# Pole-figure trajectory of an axiotaxial silicide texture

**The result.** The fibre axis of a silicide film is tilted by $\chi$ from the film normal. A diffracting pole makes the angle $\omega$ with that axis, and the grains are free to rotate by $\phi$ about it. With $0\le\chi\le\pi/2$ and $0\le\omega\le\pi/2$, the tilt $\psi$ of the pole from the film normal obeys

$$\cos\psi=\cos\chi\cos\omega+\sin\chi\sin\omega\cos\phi .$$

On the full sphere the pole covers $|\chi-\omega|\le\psi\le\chi+\omega$. Folded into the upper hemisphere, it covers

$$|\chi-\omega|\;\le\;\psi_{\rm f}\;\le\;\min\!\left(\chi+\omega,\tfrac{\pi}{2}\right).$$

The comments below are keyed to the phrases of this statement.

## 1. "The fibre axis is tilted": what is fixed and what is free

The film lies on a single-crystal substrate. Axiotaxy means here that one family of film planes is parallel to one family of substrate planes in every grain. The common normal of these planes is the fibre axis, with unit vector $\mathbf f$. Since the substrate is a single crystal, $\mathbf f$ has a fixed direction in the sample, in azimuth as well as in tilt. The remaining freedom of a grain is a rotation about $\mathbf f$, and all values of the rotation angle are taken to occur.

Let $\mathbf n=\hat{\mathbf z}$ be the outward film normal. Both $\mathbf f$ and $-\mathbf f$ describe the same axis, so the one with non-negative $z$ component is chosen; this gives $0\le\chi\le\pi/2$. The $x$ axis is placed along the in-plane part of $\mathbf f$:

$$\mathbf f=(\sin\chi,\,0,\,\cos\chi).$$

If the substrate has an equivalent plane family whose normal follows from $\mathbf f$ by a rotation through $\alpha$ about $\mathbf n$, the grains attached to it give the same trajectory turned by $\alpha$. A rotation about $\mathbf n$ preserves every angle to $\mathbf n$, so the tilts are unchanged. One axis is therefore enough for the derivation.

## 2. "A diffracting pole": why $\omega$ may be kept below a right angle

A pole is the unit normal $\mathbf p$ of a set of diffracting planes. The vectors $\mathbf p$ and $-\mathbf p$ are normal to the same planes, and the pole figure is taken to identify them. If $\mathbf p\cdot\mathbf f$ is negative, $\mathbf p$ is replaced by $-\mathbf p$. Hence $\cos\omega=\mathbf p\cdot\mathbf f\ge0$ and $0\le\omega\le\pi/2$.

This choice is made once, in the crystal. A rotation about $\mathbf f$ preserves $\mathbf p\cdot\mathbf f$, so the choice holds for every $\phi$. It does not guarantee that $\mathbf p$ points out of the film, because that depends on $\mathbf p\cdot\mathbf n$. The second sign decision is the folding in comment 6.

## 3. "Free rotation $\phi$": where the angle starts

The formula needs a zero for $\phi$. For $\chi>0$, take the part of $\mathbf n$ perpendicular to $\mathbf f$ and normalise it:

$$\mathbf e_1=\frac{\mathbf n-\cos\chi\,\mathbf f}{\sin\chi}=(-\cos\chi,\,0,\,\sin\chi).$$

The third vector of the right-handed set $(\mathbf e_1,\mathbf e_2,\mathbf f)$ is

$$\mathbf e_2=\mathbf f\times\mathbf e_1=(0,-1,0).$$

Start with the pole in the plane of $\mathbf n$ and $\mathbf f$, on the side of $\mathbf f$ towards $\mathbf n$:

$$\mathbf p_0=\cos\omega\,\mathbf f+\sin\omega\,\mathbf e_1 .$$

Rodrigues' formula for a rotation by $\phi$ about the unit vector $\mathbf f$ reads

$$\mathbf p=\cos\phi\,\mathbf p_0+\sin\phi\,(\mathbf f\times\mathbf p_0)+(1-\cos\phi)(\mathbf f\cdot\mathbf p_0)\,\mathbf f .$$

Here $\mathbf f\cdot\mathbf p_0=\cos\omega$ and $\mathbf f\times\mathbf p_0=\sin\omega\,\mathbf e_2$. The terms along $\mathbf f$ add up to $\cos\omega\,\mathbf f$, which leaves

$$\mathbf p=\cos\omega\,\mathbf f+\sin\omega\,(\cos\phi\,\mathbf e_1+\sin\phi\,\mathbf e_2).$$

In sample coordinates this is

$$\begin{aligned}
p_x&=\cos\omega\sin\chi-\sin\omega\cos\chi\cos\phi,\\
p_y&=-\sin\omega\sin\phi,\\
p_z&=\cos\omega\cos\chi+\sin\omega\sin\chi\cos\phi .
\end{aligned}$$

A different starting position in the crystal adds a constant to $\phi$. Since $\phi$ runs through a full turn, the constant does not change the set of points reached. Two poles with the same $\omega$ therefore share one trajectory.

## 4. "Gives $\cos\psi$": the projection on the normal

The tilt is defined by $\cos\psi=\mathbf p\cdot\mathbf n=p_z$ with $0\le\psi\le\pi$. The third component above is the stated formula:

$$\cos\psi=\cos\chi\cos\omega+\sin\chi\sin\omega\cos\phi .$$

The plus sign belongs to the zero of $\phi$ chosen in comment 3, with the pole on the side of the film normal. Measuring $\phi$ from the opposite side replaces $\phi$ by $\phi+\pi$ and turns the plus into a minus, while the trajectory remains the same.

## 5. "Covers tilts from … up to …": why there are no gaps

The coefficient $\sin\chi\sin\omega$ is non-negative, so $\cos\psi$ is largest at $\phi=0$ and smallest at $\phi=\pi$. The addition theorems give

$$\cos\psi\big|_{\phi=0}=\cos(\chi-\omega),\qquad \cos\psi\big|_{\phi=\pi}=\cos(\chi+\omega).$$

To pass from cosines to angles, the angles must lie in $[0,\pi]$, where the cosine is one-to-one and decreasing. Both $|\chi-\omega|$ and $\chi+\omega$ do so under the conventions of comments 1 and 2. Hence

$$\psi_{\min}=|\chi-\omega|,\qquad \psi_{\max}=\chi+\omega .$$

The tilt depends continuously on $\phi$, so by the intermediate value theorem each tilt between these ends is reached. For $\sin\chi\sin\omega>0$, $\psi$ increases strictly as $\phi$ goes from $0$ to $\pi$. Each interior tilt is thus reached twice per turn, at $\phi$ and at $-\phi$, and these two points are mirror images in the plane $y=0$.

For $\omega=0$ the interval shrinks to the point $\psi=\chi$. The pole of the aligned planes themselves is a spot at the tilt of the fibre axis.

## 6. "Folded into one hemisphere": what happens to the upper limit

When $p_z<0$, the pole figure shows $-\mathbf p$ instead of $\mathbf p$. This changes the tilt from $\psi$ to $\pi-\psi$ and the azimuth by $\pi$. The displayed tilt is

$$\psi_{\rm f}=\arccos|\cos\psi|=\min(\psi,\pi-\psi).$$

There are two cases.

**Case $\chi+\omega\le\pi/2$.** No point has $p_z<0$. The interval of comment 5 stands unchanged.

**Case $\chi+\omega>\pi/2$.** The part of the trajectory in the upper hemisphere covers $[\,|\chi-\omega|,\pi/2\,]$. The part below has $\pi/2<\psi\le\chi+\omega$ and folds onto $[\,\pi-\chi-\omega,\pi/2)$. The folded part brings no smaller tilt, since

$$(\pi-\chi-\omega)-|\chi-\omega|=\pi-2\max(\chi,\omega)\ge0 .$$

The union of the two parts is $[\,|\chi-\omega|,\pi/2\,]$.

Both cases are contained in

$$|\chi-\omega|\le\psi_{\rm f}\le\min\!\left(\chi+\omega,\tfrac{\pi}{2}\right).$$

The sum $\chi+\omega$ is thus the upper end on the full sphere, and the rim of the pole figure replaces it when the sum exceeds a right angle. In the second case the angle $\chi+\omega$ remains readable in the figure: the folded arc has its innermost point at $\pi-\chi-\omega$.

The pole crosses the rim where $p_z=0$, that is at $\phi=\pm\phi_{\rm c}$ with

$$\cos\phi_{\rm c}=-\cot\chi\cot\omega .$$

In the second case $\cos(\chi+\omega)<0$ means $\cos\chi\cos\omega<\sin\chi\sin\omega$. The right-hand side then lies between $-1$ and $0$, and the crossing exists. The fraction of a full turn spent below the film plane is $1-\phi_{\rm c}/\pi$.

## 7. "Trajectory": the tilt interval is not yet the curve

The tilt formula is symmetric under exchange of $\chi$ and $\omega$, so the tilt interval alone cannot tell which angle belongs to the axis and which to the pole. The azimuth can. Let $\beta$ be the azimuth of $\mathbf p$, measured from $x$ towards $y$:

$$\mathbf p=(\sin\psi\cos\beta,\,\sin\psi\sin\beta,\,\cos\psi).$$

The condition $\mathbf p\cdot\mathbf f=\cos\omega$ contains no $\phi$ and is the equation of the curve on the sphere:

$$\cos\omega=\cos\chi\cos\psi+\sin\chi\sin\psi\cos\beta .$$

Now use the stereographic projection with unit rim radius,

$$r=\tan\frac{\psi}{2},\qquad X=r\cos\beta,\qquad Y=r\sin\beta .$$

Then $\cos\psi=(1-r^2)/(1+r^2)$ and $\sin\psi=2r/(1+r^2)$. Insertion and multiplication by $1+r^2$ give

$$(\cos\chi+\cos\omega)\,r^2-2X\sin\chi+\cos\omega-\cos\chi=0 .$$

If $\cos\chi+\cos\omega>0$, divide by it and complete the square in $X$. The constant on the right becomes

$$\frac{\sin^2\chi+\cos^2\chi-\cos^2\omega}{(\cos\chi+\cos\omega)^2}=\frac{\sin^2\omega}{(\cos\chi+\cos\omega)^2}.$$

The trajectory is therefore a circle with centre $(X_0,0)$ and radius $\rho$:

$$X_0=\frac{\sin\chi}{\cos\chi+\cos\omega},\qquad \rho=\frac{\sin\omega}{\cos\chi+\cos\omega}.$$

In the remaining case $\chi=\omega=\pi/2$ the equation reduces to the straight line $X=0$.

The folded arc consists of points $-\mathbf p$, whose product with $\mathbf f$ is $-\cos\omega$. Replacing $\cos\omega$ by $-\cos\omega$ gives a circle with centre $\sin\chi/(\cos\chi-\cos\omega)$ on the $X$ axis and radius $\sin\omega/|\cos\chi-\cos\omega|$ for $\chi\ne\omega$. For $\chi=\omega>0$ it gives the straight line $X=-\cot\chi$. The figure shows the parts of both curves inside the rim.

The ratio $\rho/X_0=\sin\omega/\sin\chi$ separates the two roles for $\chi>0$:

- For $\omega>\chi$ the circle encloses the centre of the figure, and on the full sphere $\beta$ runs through all values.
- For $\omega=\chi$ the circle passes through the centre.
- For $0<\omega<\chi$ the centre lies outside. The tangents from the centre to the circle limit the azimuth on the full sphere to $|\sin\beta|\le\sin\omega/\sin\chi$, with $\cos\beta>0$.

## 8. "Free" once more: possible angles and equally weighted angles

The tilt interval follows from the premise that all $\phi$ occur. A statement about how the poles are distributed within it needs a further premise: equal intervals of $\phi$ contain equal volumes of film. This premise is used in the present comment alone.

Take $\sin\chi\sin\omega>0$. Differentiating the tilt formula at fixed $\chi$ and $\omega$ gives

$$\sin\psi\,d\psi=\sin\chi\sin\omega\sin\phi\,d\phi .$$

The branches $\phi$ and $-\phi$ contribute equally, so the fraction of poles per unit tilt on the full sphere is $g=(1/\pi)\,d\phi/d\psi$ with $0<\phi<\pi$. Eliminating $\sin\phi$ yields

$$g(\psi)=\frac{\sin\psi}{\pi\sqrt{\left[\cos(\chi-\omega)-\cos\psi\right]\left[\cos\psi-\cos(\chi+\omega)\right]}} .$$

At an end of the interval where $\sin\psi\ne0$, one bracket vanishes linearly in the distance to that end, and $g$ diverges as the inverse square root of the distance. The integral of $g$ remains finite, since it equals the change of $\phi/\pi$. Folding adds the contributions of $\psi$ and $\pi-\psi$, so the displayed distribution is $g(\psi_{\rm f})+g(\pi-\psi_{\rm f})$, with $g=0$ outside the interval of comment 5.

## 9. The limit $\chi=0$: from axiotaxy to the ordinary fibre texture

At $\chi=0$ the fibre axis is the film normal, and the tilt formula becomes $\cos\psi=\cos\omega$. Hence $\psi=\omega$ for every $\phi$.

The construction of $\mathbf e_1$ in comment 3 divides by $\sin\chi$ and needs care here. Its component form $(-\cos\chi,0,\sin\chi)$ has the limit $(-1,0,0)$, a unit vector perpendicular to $\mathbf f$, which suffices as a starting direction. The pole is then

$$\mathbf p=(-\sin\omega\cos\phi,\,-\sin\omega\sin\phi,\,\cos\omega),$$

so for $\omega>0$ its azimuth is $\beta=\phi+\pi$, up to full turns. The trajectory is a ring of constant tilt around the centre. The stereographic circle agrees: $X_0=0$ and

$$\rho=\frac{\sin\omega}{1+\cos\omega}=\tan\frac{\omega}{2}.$$

The limit is uniform in $\phi$. The interval of comment 5 gives $\psi\le\omega+\chi$ and $\psi\ge|\chi-\omega|\ge\omega-\chi$, so

$$|\psi-\omega|\le\chi .$$

For $\omega>0$ the shape of the first departure follows by differentiating the tilt formula with respect to $\chi$ at $\chi=0$. This gives $-\sin\omega\,(\partial\psi/\partial\chi)=\sin\omega\cos\phi$, hence

$$\psi=\omega-\chi\cos\phi+O(\chi^2).$$

To first order the ring is displaced towards the tilted axis. Before folding, its total spread in tilt is $2\chi$ for $\chi\le\omega$, by the exact end points.

## 10. Numerical illustration: normal-fibre texture of a NiSi model film

The NiSi film is represented by a model crystal with an assumed orthorhombic cell of edges $a_1=$ 0.5 nm, $a_2=$ 0.3 nm and $a_3=$ 0.6 nm. The $(101)$ planes are assumed to be the fibre planes, and the family $\{112\}$ is assumed to diffract. The angles below are those of this model.

A plane $(hkl)$ satisfies $hx/a_1+ky/a_2+lz/a_3=\text{const}$ in crystal axes, so its normal is parallel to $(h/a_1,k/a_2,l/a_3)$. The angle to the normal of $(101)$ follows from the scalar product, with the modulus implementing comment 2:

$$\cos\omega=\frac{\left|h/a_1^2+l/a_3^2\right|}{\sqrt{1/a_1^2+1/a_3^2}\;\sqrt{h^2/a_1^2+k^2/a_2^2+l^2/a_3^2}} .$$

The family has four distinct plane orientations. The sign of $k$ drops out, which leaves two values of $\omega$:

- $(112)$ and $(1\bar12)$ have $\omega_{\rm A}=$ 44.2°.
- $(11\bar2)$ and $(1\bar1\bar2)$ have $\omega_{\rm B}=$ 83.3°.

For the normal-fibre texture, $\chi=0$, the pole figure thus consists of two concentric rings at these tilts. Their stereographic radii, in units of the rim radius, are 0.406 and 0.889.

The table approaches this limit from two chosen axis tilts, using the folded interval of comment 6.

| Axis tilt $\chi$ | A, lowest tilt | A, highest tilt | B, lowest tilt | B, highest tilt |
|---|---|---|---|---|
| 10° | 34.2° | 54.2° | 73.3° | 90.0° |
| 1° | 43.2° | 45.2° | 82.3° | 84.3° |
| 0° | 44.2° | 44.2° | 83.3° | 83.3° |

In the first row, trajectory B crosses the rim at $\phi_{\rm c}=$ 131.8°, and a fraction 0.268 of the full turn is shown on the opposite side of the figure. In the second row neither trajectory reaches the rim, and each has a spread of $2\chi$. At $\chi=0$ the spread vanishes, and the two rings of the normal-fibre texture remain.

The highest and lowest displayed tilts separate from a common value at $\chi=0$ as the fibre axis tilts, drawn here for the poles A with $\omega_{\rm A}=$ 44.2° held fixed. The lower end falls to the centre of the pole figure at $\chi=\omega_{\rm A}$ and then rises again. The upper end reaches the rim at $\chi=$ 45.8° and stays there.

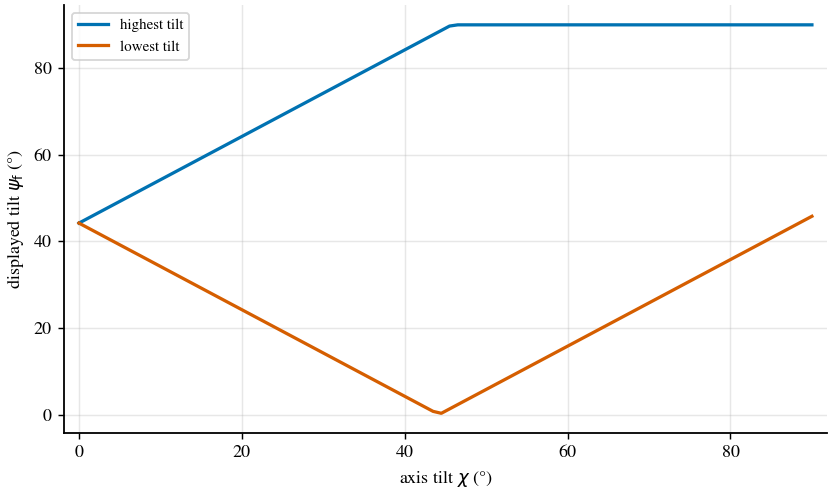

